# When a phase-engineered contact pays

Replacing the semiconductor under a metal contact by a metallic phase changes the resistance of the covered sheet and of its interface with the metal. It also puts a phase boundary in the path of the current. For long ohmic contacts whose metal ends at that boundary, the replacement lowers the width-normalised contact resistance if and only if

$$
r_b<\sqrt{\rho_H R_H}-\sqrt{\rho_T R_T}. \tag{1}
$$

The subscript H marks the original region and T the converted one. $R_H$ and $R_T$ are the sheet resistances under the metal, $\rho_H$ and $\rho_T$ are the specific contact resistivities to the metal, and $r_b$ is the resistance of the boundary multiplied by its width.

## Model and conventions

The model system is a grown in-plane junction of the 1T′/2H MoTe₂ kind. We take H (2H) as the semiconductor and T (1T′) as the metallic phase. "Converted" means that the covered area consists of T in place of H, however it was made. The phases enter through the five parameters in (1), and no measured property of MoTe₂ is used.

The sheet has width $W$. The channel occupies $x<0$, and the metal covers the sheet from its edge at $x=0$ to its far end at $x=\ell$. A current $JW$, with $J>0$, flows from the channel into the covered sheet and from there into the metal. We compare two contacts:

- **Original contact:** the channel and the covered sheet are both H.
- **Converted contact:** the channel is H, the covered sheet is T, and the two meet along the line $x=0$.

| Symbol | Meaning | Unit |
|---|---|---|
| $V(x)$ | voltage of the sheet relative to the metal | V |
| $j(x)$ | sheet current per unit width, positive along $+x$ | A/µm |
| $R$ | sheet resistance of the covered sheet | Ω (per square) |
| $\rho$ | voltage across the interface divided by the current density through it | Ω µm² |
| $r_b$ | voltage step across the boundary divided by the current per unit width | Ω µm |

A symbol without a phase subscript stands for either phase. The width-normalised contact resistance is $r=V(0^-)/J$, where $0^-$ lies on the channel side of the metal edge. The resistance in ohms is $r/W$, and it includes the boundary when there is one. We write $r_H$ for the original contact and $r_T$ for the converted contact, and we abbreviate

$$
\lambda=\sqrt{\rho/R},\qquad z=\sqrt{\rho R}, \tag{2}
$$

so that $\rho=z\lambda$ and $R=z/\lambda$. The length $\lambda$ is called the transfer length.

The premises are these:

1. **Steady, linear, local conduction.** The sheet, the interface and the boundary obey Ohm's law at one temperature, with no internal sources of voltage. The parameters $R>0$, $\rho>0$ and $r_b\ge 0$ do not depend on the current.
2. **One dimension.** Nothing varies across the width, and the sheet has a single voltage at each $x$.
3. **Equipotential metal.** The metal has no resistance of its own.
4. **Uniform phases.** $R$ and $\rho$ are constant within each covered region.
5. **Transfer through the covered face.** No current reaches the metal through the far end of the sheet or directly from the boundary line.
6. **Boundary at the metal edge.** The boundary is a line at $x=0$, and any extra voltage drop that the junction causes is counted in $r_b$. The channel is otherwise the same in both contacts, and the original contact has no line resistance at $x=0$.
7. **Long contact.** The result refers to the limit in which both $\ell/\lambda_H$ and $\ell/\lambda_T$ tend to infinity.

## Route 1: solve for the voltage and the current

This route treats the covered sheet as a resistive transmission line and applies Kirchhoff's laws to a contact of finite length.

### Local equations

Take a slice between $x$ and $x+dx$. Its resistance along the sheet is $R\,dx/W$ and it carries the current $jW$, so the voltage falls by $Rj\,dx$ across it. The slice touches the metal over the area $W\,dx$, through which the current density $V/\rho$ leaves the sheet. Charge conservation therefore lowers $j$ by $(V/\rho)\,dx$. Together these give

$$
\frac{dV}{dx}=-Rj,\qquad \frac{dj}{dx}=-\frac{V}{\rho}. \tag{3}
$$

Differentiating the second equation and inserting the first eliminates the voltage:

$$
\frac{d^2j}{dx^2}=\frac{R}{\rho}\,j=\frac{j}{\lambda^2}. \tag{4}
$$

### Solution for a finite contact

The whole current enters at the edge and none leaves through the far end, so $j(0)=J$ and $j(\ell)=0$. The general solution of (4) can be written as

$$
j(x)=A\sinh\frac{\ell-x}{\lambda}+B\cosh\frac{\ell-x}{\lambda}.
$$

The condition at $x=\ell$ gives $B=0$, and the condition at $x=0$ gives $A=J/\sinh(\ell/\lambda)$. The voltage follows from $V=-\rho\,dj/dx$ with $\rho/\lambda=z$:

$$
j(x)=J\,\frac{\sinh[(\ell-x)/\lambda]}{\sinh(\ell/\lambda)},\qquad
V(x)=Jz\,\frac{\cosh[(\ell-x)/\lambda]}{\sinh(\ell/\lambda)}. \tag{5}
$$

Just inside the covered region, at $x=0^+$, the ratio of voltage to current is

$$
\frac{V(0^+)}{J}=z\coth\frac{\ell}{\lambda}. \tag{6}
$$

### Adding the boundary

In the original contact the voltage is continuous at $x=0$, so (6) with the H parameters is the contact resistance. In the converted contact the whole current crosses the boundary before any of it can reach the metal. The voltage on the channel side is then $V(0^-)=V(0^+)+r_bJ$, and (6) applies with the T parameters. Hence

$$
r_H=z_H\coth\frac{\ell}{\lambda_H},\qquad
r_T=r_b+z_T\coth\frac{\ell}{\lambda_T}. \tag{7}
$$

### Long-contact limit

The identity

$$
\coth u=1+\frac{2}{e^{2u}-1} \tag{8}
$$

shows that each hyperbolic cotangent in (7) tends to 1 as the contact grows. In that limit $r_H=z_H$ and $r_T=r_b+z_T$, and the resistance saved by conversion is

$$
r_H-r_T=z_H-z_T-r_b. \tag{9}
$$

The saving is positive if and only if $r_b<z_H-z_T$. With the definition of $z$ in (2), this is (1).

## Route 2: find the least Joule heat

This route works with trial currents on a half-infinite contact. It needs neither the voltage profile nor the differential equation (4).

### The principle

Thomson's principle applies to a conductor made of linear, non-negative resistances with no internal sources of voltage. Among all current distributions that conserve charge and carry a given terminal current, the physical one produces the least Joule heat.

By energy conservation the physical heat equals the power delivered to the contact, which is $rJ^2$ per unit width. If $P[j]$ is the heat per unit width of a trial distribution, then

$$
rJ^2=\min_j P[j]. \tag{10}
$$

### The heat of a trial current

A trial current is a continuous, piecewise smooth function $j(x)$ on $x\ge0$ with finite heat, with $j(0)=J$ and with $j\to0$ as $x\to\infty$. The last condition says that all of the current ends up in the metal. Charge conservation fixes the current density through the interface as $-j'$, where a prime means $d/dx$.

Per unit area, the sheet produces the heat $Rj^2$ and the interface produces $\rho j'^2$. The boundary carries $J$ in every trial distribution and produces $r_bJ^2$ per unit width. The total is

$$
P[j]=r_bJ^2+\int_0^\infty\left(Rj^2+\rho j'^2\right)dx, \tag{11}
$$

where the first term is omitted for the original contact.

### A lower bound

Completing the square in the integrand, and using $2jj'=(j^2)'$, gives

$$
Rj^2+\rho j'^2=\left(\sqrt R\,j+\sqrt\rho\,j'\right)^2-z\,(j^2)'. \tag{12}
$$

Because $z$ is constant, the last term integrates to $-z\,[\,0-J^2\,]=zJ^2$ for every trial current. Therefore

$$
P[j]=(r_b+z)J^2+\int_0^\infty\left(\sqrt R\,j+\sqrt\rho\,j'\right)^2dx. \tag{13}
$$

The remaining integral cannot be negative, so no trial current produces less heat than $(r_b+z)J^2$.

### The bound is reached

Take the trial currents $j=Je^{-x/s}$, where $s>0$ is an adjustable decay length. Inserting them in (11) gives

$$
\frac{P}{J^2}=r_b+\frac{Rs}{2}+\frac{\rho}{2s}
=r_b+z+\frac12\left(\sqrt{Rs}-\sqrt{\rho/s}\right)^2. \tag{14}
$$

A large $s$ raises the heat in the sheet, because the current travels far before it leaves. A small $s$ raises the heat in the interface, because the current crosses a small area. The last bracket vanishes at $s=\sqrt{\rho/R}=\lambda$, where the sheet and the interface each produce $zJ^2/2$.

This trial current reaches the lower bound, so it is the minimum over all trial currents, exponential or not.

### Comparison at equal current

The least heat is $z_HJ^2$ for the original contact and $(r_b+z_T)J^2$ for the converted one. By (10), the contact with less heat at the same current has the lower resistance. Conversion therefore pays if and only if $r_b+z_T<z_H$, which is again (1).

## What each route assumes

Both routes use all seven premises, at different steps.

| Premise | Use in route 1 | Use in route 2 |
|---|---|---|
| 1. Linear, local conduction | makes (3) linear | makes the heat quadratic and permits Thomson's principle |
| 2. One dimension | reduces the problem to ordinary differential equations | lets one function $j(x)$ describe the flow |
| 3. Equipotential metal | makes $V(x)$ the voltage across the interface | leaves no metal term in (11) |
| 4. Uniform phases | gives (4) a constant coefficient | takes $z$ outside the integral of (12) |
| 5. Transfer through the face | gives $j(0)=J$ and $j(\ell)=0$ | fixes the end values of the trial currents |
| 6. Boundary at the edge | adds $r_b$ in series in (7) | gives every trial current the same boundary heat |
| 7. Long contact | enters as a limit at the end | enters as a half-infinite sheet at the start |

Route 1 takes Kirchhoff's laws as its starting point, and route 2 takes Thomson's principle. Neither uses a result of the other. They describe the same model, since the Euler–Lagrange equation of (11) is $\rho j''=Rj$, which is (4). Their agreement thus checks the derivation of (1) from the premises and leaves the premises themselves untested.

### Route 1 can drop the long-contact premise

Equations (7) hold at any length. For two contacts of the same length $\ell$, conversion pays if and only if

$$
r_b<z_H\coth\frac{\ell}{\lambda_H}-z_T\coth\frac{\ell}{\lambda_T}. \tag{15}
$$

By (8), a term $z\coth(\ell/\lambda)$ exceeds its long-contact value by less than a fraction $\varepsilon$ when

$$
\ell>\frac{\lambda}{2}\ln\left(1+\frac{2}{\varepsilon}\right). \tag{16}
$$

The larger of the two transfer lengths decides when both terms meet this tolerance. In the opposite limit, $\ell\to0$, the product $\ell z\coth(\ell/\lambda)$ tends to $z\lambda=\rho$. For $\rho_H\ne\rho_T$ the leading term of the threshold in (15) is then $(\rho_H-\rho_T)/\ell$, which contains neither sheet resistance.

### Route 2 can drop the uniformity premise

Let $R(x)$ and $\rho(x)$ vary along the contact while staying between positive bounds, and let the local value $z(x)$ lie between $z^{\min}$ and $z^{\max}$. At each point,

$$
Rj^2+\rho j'^2\ge 2z(x)\,|jj'|\ge z^{\min}\,|(j^2)'|.
$$

Since $j^2$ goes from $J^2$ to zero, the heat in the covered region is at least $z^{\min}J^2$.

For an upper bound, take the trial current $j=J\exp\left[-\int_0^x dx'/\lambda(x')\right]$. It makes the square in (12) vanish and leaves the integrand $-z(x)(j^2)'$. The factor $-(j^2)'$ is positive and integrates to $J^2$, so this heat is at most $z^{\max}J^2$.

The resistance of a long covered region therefore lies between $z^{\min}$ and $z^{\max}$. Conversion pays if $r_b<z_H^{\min}-z_T^{\max}$, and it does not pay if $r_b\ge z_H^{\max}-z_T^{\min}$. If the product $\rho R$ is constant within each phase, the bounds coincide and (1) holds even though $\rho$ and $R$ vary separately.

### Moving the boundary off the metal edge

**Boundary under the metal.** Let H extend under the metal to $x=a>0$, with a long T region beyond it and all phases uniform. The boundary and the T region load the H segment with the resistance $Z=r_b+z_T$, so that $V=Zj$ on the H side of the boundary. The solution of (3) in $0<x<a$ that meets this condition is

$$
j=j(a)\left[\cosh\xi+\frac{Z}{z_H}\sinh\xi\right],\qquad
V=j(a)\left[Z\cosh\xi+z_H\sinh\xi\right],
$$

with $\xi=(a-x)/\lambda_H$. Writing $t=\tanh(a/\lambda_H)$ and taking $V/j$ at $x=0$ gives

$$
r_T(a)=z_H\,\frac{Z+z_Ht}{z_H+Zt},\qquad
z_H-r_T(a)=\frac{z_H\,(1-t)}{z_H+Zt}\,(z_H-Z). \tag{17}
$$

The factor in front of $z_H-Z$ is positive for every finite $a$, and it falls from 1 towards zero as $a$ grows. Criterion (1) is unchanged, while the size of the saving or the loss shrinks.

**Boundary in the channel.** Let T extend a distance $d$ beyond the metal edge, keeping the sheet resistance $R_T$, and let the uncovered H channel have the sheet resistance $R_{\rm ch}$. Both contacts must now be measured from the same plane, on the channel side of $x=-d$. The original has the resistance $R_{\rm ch}d+z_H$ and the converted one has $r_b+R_Td+z_T$. Conversion pays if and only if

$$
r_b<z_H-z_T+(R_{\rm ch}-R_T)\,d. \tag{18}
$$

The added term is the resistance saved by replacing a length $d$ of the channel with T.

## Consequences for a model junction

Two limits follow directly from (1). If $\rho_TR_T\ge\rho_HR_H$, the right side is zero or negative and conversion does not pay for any $r_b\ge0$, even when $R_T<R_H$. If $r_b\ge z_H$, no choice of the T parameters makes it pay, because $r_T>r_b$.

The sheet resistances and contact resistivities in the next table are assumed, round parameters. Every number derived from them belongs to the model and makes no claim about MoTe₂.

| Region | Assumed $R$ (Ω) | Assumed $\rho$ (Ω µm²) | $\lambda$ (nm) | $z$ (Ω µm) |
|---|---|---|---|---|
| H | 20000 | 200 | 100 | 2000 |
| T | 500 | 20 | 200 | 100 |

The long-contact threshold is $z_H-z_T$ = 1900 Ω µm. An assumed boundary resistance of 500 Ω µm gives $r_T$ = 600 Ω µm, a saving of 1400 Ω µm. An assumed boundary resistance of 2500 Ω µm gives $r_T$ = 2600 Ω µm, which is worse than the original contact although both $R$ and $\rho$ have been lowered.

In this model the converted region has the longer transfer length, because conversion lowers $R$ by a larger factor than $\rho$. For a tolerance of 1 %, condition (16) then requires a contact longer than 530 nm. Equation (15) gives the threshold at finite length:

| Contact length $\ell$ (nm) | Threshold for $r_b$ (Ω µm) |
|---|---|
| 50 | 3920 |
| 100 | 2410 |
| 200 | 1943 |
| 1000 | 1900 |

The boundary of 2500 Ω µm, which fails the long-contact criterion, breaks even at a length of 93.5 nm and pays at 50 nm.

The contact length $\ell$ is varied in the figure, which shows the threshold (15) with $R$ and $\rho$ of both phases held at their assumed values; conversion pays for any $r_b$ below this curve. The threshold follows $(\rho_H-\rho_T)/\ell$ in short contacts and levels off near $z_H-z_T$ = 1900 Ω µm once $\ell$ exceeds a few times $\lambda_H$ = 100 nm. It crosses the line $r_b$ = 2500 Ω µm at 93.5 nm, so with that boundary only shorter contacts gain from conversion.

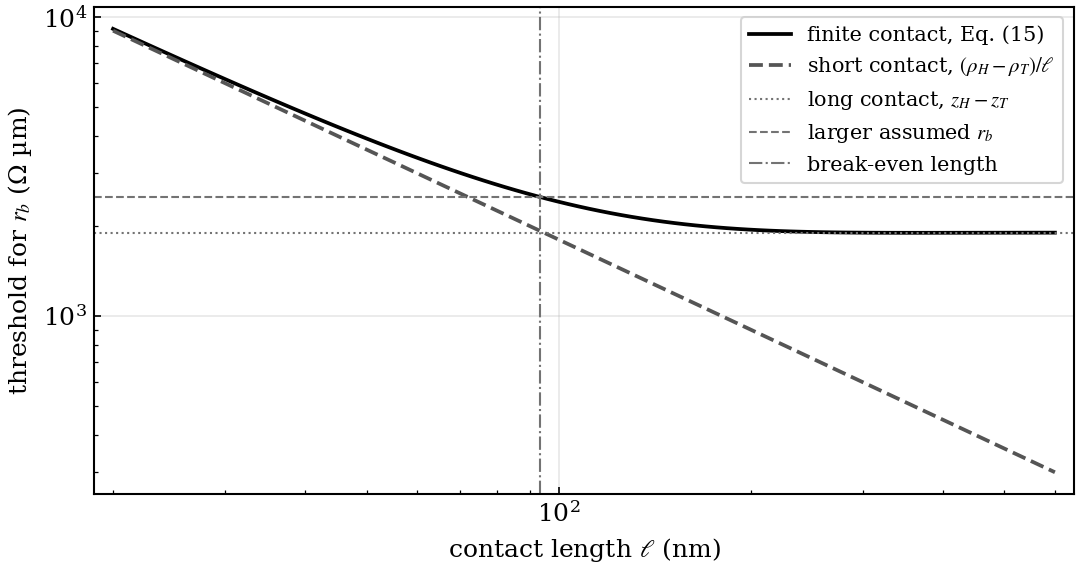

For a long contact with the boundary of 500 Ω µm placed 50 nm inside the metal edge, (17) reduces the saving from 1400 to 661 Ω µm. With the boundary placed 20 nm out in a channel of assumed sheet resistance 40000 Ω, (18) raises the threshold from 1900 to 2690 Ω µm.